## Dopant-free channels

A channel has cross-section $A$, length $L$ and volume $V=AL$. A dopant belongs to the channel if its lattice site lies inside this volume. The mean dopant density is $N$, so the mean number of dopants in the channel is

$$\lambda = NV = NAL .$$

The problems derive the chance $P_0$ that one channel holds no dopant and the chance $P_{\rm all}$ that all $M$ channels of a circuit hold none. They end with a gallium-doped germanium nanowire.

### Problem 1: One channel as a set of lattice sites

The channel contains $S$ lattice sites. Each site carries a dopant with probability $p=\lambda/S$, where $0<p<1$, independently of all other sites.

(a) Find $P_0$ for finite $S$.

(b) Find its limit for $S\to\infty$ at fixed $\lambda$.

(c) Bound the relative difference between the two.

**Solution.** (a) A site is free with probability $1-p$. The sites are independent, so the probabilities multiply:

$$P_0^{(S)}=(1-p)^S=\left(1-\frac{\lambda}{S}\right)^S .$$

(b) The logarithm is $S\ln(1-\lambda/S)=-\lambda-\lambda^2/(2S)-\dots$, which tends to $-\lambda$. Hence

$$P_0=e^{-\lambda}=e^{-NAL}.$$

(c) Write $-\ln(1-p)=\int_0^p dt/(1-t)$. The integrand lies between $1$ and $1/(1-p)$, so

$$p\le-\ln(1-p)\le\frac{p}{1-p}.$$

Multiplication by $-S$, with $Sp=\lambda$, and exponentiation give

$$e^{-\lambda/(1-p)}\le P_0^{(S)}\le e^{-\lambda}.$$

Division by $e^{-\lambda}$ and the inequality $1-e^{-y}\le y$ then yield

$$0\le 1-\frac{P_0^{(S)}}{e^{-\lambda}}\le\frac{\lambda p}{1-p}.$$

The exponential therefore overestimates the site result by a relative amount that is bounded by the site occupation $p$ times $\lambda/(1-p)$.

### Problem 2: Building the channel slice by slice

From here on the limit of Problem 1 is used: dopants in disjoint volumes are independent, and a thin slice of volume $A(x)\,dx$ contains a dopant with probability $NA(x)\,dx$ to first order in $dx$.

(a) Find $P_0$ for a cross-section that varies along the channel.

(b) For constant $A$, find the mean distance from the channel entrance to the first dopant in a wire that continues without end.

(c) A round wire has a diameter that changes linearly from $d_0$ to $d_1$ over the length $L$. Compare its $P_0$ with that of a straight wire of diameter $\bar d=(d_0+d_1)/2$.

**Solution.** (a) Let $Q(x)$ be the chance that the part between $0$ and $x$ is free. The part up to $x+dx$ is free if the first part and the new slice both are:

$$Q(x+dx)=Q(x)\,[1-NA(x)\,dx]\quad\Rightarrow\quad \frac{dQ}{dx}=-NA(x)\,Q .$$

With $Q(0)=1$ the solution at $x=L$ is

$$P_0=\exp\left(-N\int_0^L A(x)\,dx\right).$$

The shape of the channel enters through its volume. For constant $A$ the result of Problem 1 returns.

(b) The first dopant lies beyond $x$ with probability $e^{-NAx}$. Its position therefore has the probability density $NA\,e^{-NAx}$, and its mean is

$$\ell=\int_0^\infty x\,NA\,e^{-NAx}\,dx=\frac{1}{NA}.$$

In terms of this distance, $P_0=e^{-L/\ell}$.

(c) The volume is

$$V=\frac{\pi}{4}\int_0^L\left[d_0+(d_1-d_0)\frac{x}{L}\right]^2dx
=\frac{\pi L}{12}\left(d_0^2+d_0d_1+d_1^2\right)
=\frac{\pi L}{4}\bar d^{\,2}+\frac{\pi L}{48}(d_1-d_0)^2 .$$

The first term is the volume of the straight wire. The taper multiplies $P_0$ by $\exp[-\pi NL(d_1-d_0)^2/48]$, which is below one for $d_1\neq d_0$. At equal mean diameter, the tapered wire is less likely to be free.

### Problem 3: How many dopants does a channel hold?

(a) Find the probability $P_k$ of exactly $k$ dopants in the limit $S\to\infty$ at fixed $\lambda$.

(b) Find the mean and the variance of $k$.

(c) A channel is known to hold at least one dopant. Find the chance that it holds exactly one.

**Solution.** (a) There are $\binom{S}{k}$ ways to choose the occupied sites, so

$$P_k^{(S)}=\binom{S}{k}p^k(1-p)^{S-k}
=\frac{S(S-1)\cdots(S-k+1)}{S^k}\,\frac{\lambda^k}{k!}\left(1-\frac{\lambda}{S}\right)^{S}\left(1-\frac{\lambda}{S}\right)^{-k}.$$

For fixed $k$ the first and the last factor tend to one, and the third tends to $e^{-\lambda}$. The result is the Poisson distribution

$$P_k=\frac{\lambda^k}{k!}e^{-\lambda}.$$

(b) The factor $k$ cancels against $k!$ and lowers the index of the exponential series by one:

$$\langle k\rangle=\lambda e^{-\lambda}\sum_{k=1}^\infty\frac{\lambda^{k-1}}{(k-1)!}=\lambda .$$

In the same way $\langle k(k-1)\rangle=\lambda^2$. The variance is

$$\langle k^2\rangle-\langle k\rangle^2=\lambda^2+\lambda-\lambda^2=\lambda .$$

(c) The chance of at least one dopant is $1-e^{-\lambda}$. The conditional chance of exactly one is

$$\frac{P_1}{1-P_0}=\frac{\lambda e^{-\lambda}}{1-e^{-\lambda}}=\frac{\lambda}{e^\lambda-1}.$$

It tends to one for $\lambda\to0$: in that limit a doped channel holds a single dopant.

### Problem 4: All channels of a circuit

A circuit has $M$ channels with disjoint volumes. In a transistor with stacked sheets, each sheet counts as one channel.

(a) Find $P_{\rm all}$, first for channels of different volumes $V_j$ and then for equal ones.

(b) Find the mean number of dopant-free channels.

(c) Find the largest $M$ and the largest $N$ for which $P_{\rm all}$ reaches a required value $Y$, with $0<Y<1$.

(d) Now let a fixed number $n$ of dopants be placed independently and uniformly in a host volume $V_{\rm h}=n/N$ that contains all the channels. Show that the same $P_{\rm all}$ follows for $n\to\infty$ at fixed $N$, $M$ and $V$.

**Solution.** (a) Disjoint volumes share no site, so the events are independent:

$$P_{\rm all}=\prod_{j=1}^M e^{-NV_j}=\exp\left(-N\sum_{j=1}^M V_j\right).$$

For equal channels this becomes

$$\boxed{P_{\rm all}=e^{-M\lambda}=e^{-MNAL}}$$

The $M$ channels act as one channel of volume $MAL$.

(b) Each channel is free with probability $e^{-\lambda}$, so the mean number of free channels is $Me^{-\lambda}$. The mean free fraction $e^{-\lambda}$ does not depend on $M$, whereas $P_{\rm all}$ falls exponentially with $M$.

(c) The condition $e^{-MNAL}\ge Y$ means $MNAL\le\ln(1/Y)$. Therefore

$$M_{\max}=\left\lfloor\frac{\ln(1/Y)}{NAL}\right\rfloor,\qquad
N_{\max}=\frac{\ln(1/Y)}{MAL}.$$

(d) One dopant misses all channels with probability $1-MV/V_{\rm h}=1-M\lambda/n$. All $n$ dopants miss them with probability

$$\left(1-\frac{M\lambda}{n}\right)^n\;\longrightarrow\;e^{-M\lambda}.$$

For finite $n$ and $M\ge2$ the channels are not independent, because a dopant in one of them is missing from the others. The limit removes this dependence.

### Problem 5: A density shared by the circuit

The density now varies from circuit to circuit but is the same for all channels within one circuit. Write it as $N=\bar N u$, where $u$ has mean one and relative variance $v$ and follows the gamma distribution

$$f(u)=\frac{a^a}{\Gamma(a)}u^{a-1}e^{-au},\qquad a=\frac1v .$$

Let $\bar\lambda=\bar NAL$.

(a) Average $P_{\rm all}$ over the circuits.

(b) Compare the average with the case in which each channel draws its own density from $f$, for $M\ge2$.

**Solution.** (a) At given $u$ the result of Problem 4 holds with $\lambda=\bar\lambda u$. The average is

$$\langle P_{\rm all}\rangle=\frac{a^a}{\Gamma(a)}\int_0^\infty u^{a-1}e^{-(a+M\bar\lambda)u}\,du
=\left(\frac{a}{a+M\bar\lambda}\right)^a=(1+vM\bar\lambda)^{-1/v}.$$

For $v\to0$ it returns to $e^{-M\bar\lambda}$.

(b) With separate draws the channels are independent. Each is free with the average probability $(1+v\bar\lambda)^{-1/v}$, which is the case $M=1$ of part (a), and the product is $(1+v\bar\lambda)^{-M/v}$. Two inequalities order the results. From $\ln(1+v\bar\lambda)<v\bar\lambda$ the product exceeds $e^{-M\bar\lambda}$. From $(1+v\bar\lambda)^M>1+Mv\bar\lambda$ it is smaller than the average for a shared density. Hence

$$e^{-M\bar\lambda}<(1+v\bar\lambda)^{-M/v}<(1+vM\bar\lambda)^{-1/v}.$$

The boxed formula of Problem 4 thus refers to circuits with one definite density $N$. A spread of the density at fixed mean raises the average chance, and a shared spread raises it more than separate ones.

### Problem 6: Germanium nanowires with gallium

A round germanium nanowire channel has a diameter $d$ of 8 nm and a length of 20 nm. Gallium atoms are placed independently with a mean density of 10¹⁷ cm⁻³.

(a) Find the mean number of gallium atoms and the chance that the channel holds none.

(b) Check the result against a site model with an assumed number of 40000 lattice sites in the channel.

(c) Find the probabilities of one and of more than one gallium atom, and the mean distance $\ell$ of Problem 2.

(d) Tabulate $P_{\rm all}$ for circuits of 1, 6, 7, 10 and 100 such channels. Up to which $M$ is $P_{\rm all}$ at least one half?

(e) Which density allows 1000 channels to be free together with a probability of 0.99?

(f) Let the density be shared within a circuit and vary between circuits, with an assumed relative standard deviation of 0.2. Find the average chance for one channel and for 100 channels.

**Solution.** (a) The cross-section is $A=\pi d^2/4$, or 50.3 nm². The volume is 1010 nm³, and the mean number is

$$\lambda=\frac{\pi}{4}Nd^2L ,$$

which equals 0.101. The chance of a gallium-free channel is $P_0=e^{-\lambda}$, or 0.904. The chance of at least one gallium atom is 0.0956.

(b) The site occupation $p=\lambda/S$ is 2.51 × 10⁻⁶. By Problem 1, the exponential exceeds the site result by a relative amount of at most $\lambda p/(1-p)$, here 2.5 × 10⁻⁷. The three figures given for $P_0$ are the same in both models.

(c) One gallium atom is present with probability $\lambda e^{-\lambda}$, or 0.0909. More than one is present with probability $1-(1+\lambda)e^{-\lambda}$, or 0.00473. Among the wires that contain gallium, a fraction of 0.951 holds a single atom. The mean distance to the first atom is $1/(NA)$, or 199 nm, which is longer than the channel.

(d) The formulas $e^{-M\lambda}$ and $Me^{-\lambda}$ give

| Channels $M$ | Chance that all are free | Mean number of free channels |
|---|---|---|
| 1 | 0.904 | 0.904 |
| 6 | 0.547 | 5.43 |
| 7 | 0.495 | 6.33 |
| 10 | 0.366 | 9.04 |
| 100 | 4.31 × 10⁻⁵ | 90.4 |

The chance equals one half at $M=\ln2/\lambda$, which is 6.89. The largest whole number that meets the condition is 6.

(e) With $N_{\max}=\ln(1/Y)/(MAL)$ the density may be at most 1.00 × 10¹³ cm⁻³. This is the given density divided by 1.00 × 10⁴.

How low must the gallium density be for all channels of a circuit to be free together? The plot shows $P_{\rm all}$ against $N$ for circuits of 1, 10, 100 and 1000 channels, each with a diameter of 8 nm and a length of 20 nm. Each tenfold increase in $M$ moves the same curve to a tenfold lower density, so at the given density a single channel is probably free while a circuit of 100 channels almost never is.

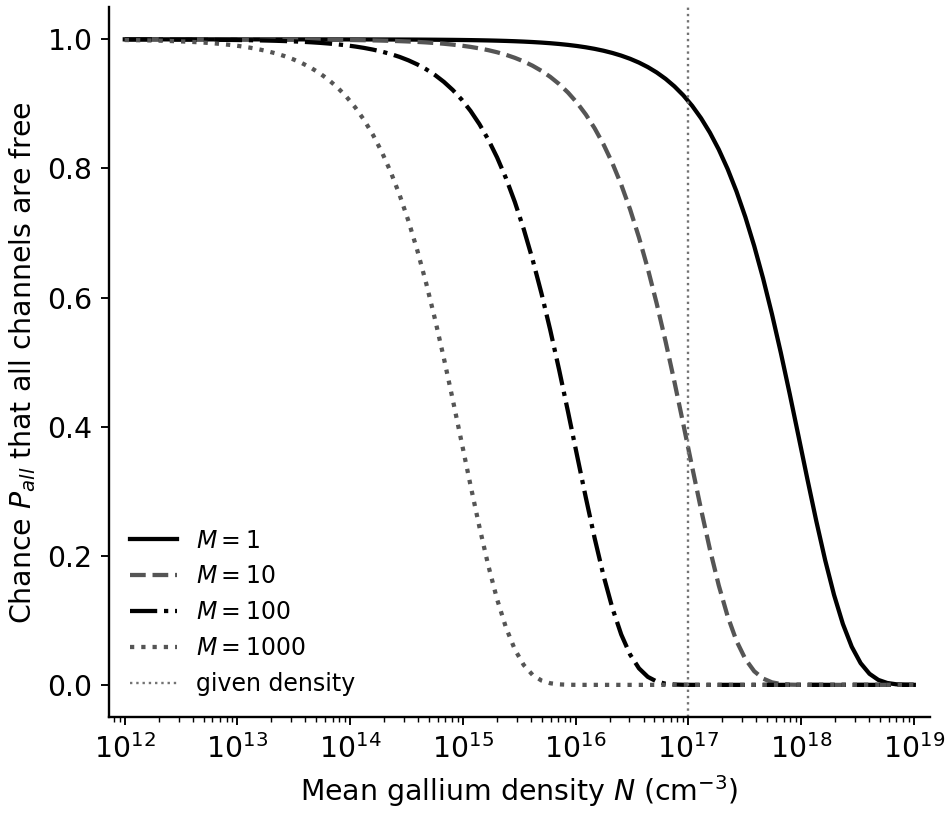

(f) The relative variance $v$ is the square of the relative standard deviation, 0.0400. For one channel the average chance is 0.9045, compared with 0.9044 at a definite density. For 100 channels it is 2.14 × 10⁻⁴, which is 4.97 times the value in the table. The shared spread raises the single-channel chance by less than a thousandth of its value, while it multiplies the chance for the whole circuit by this factor.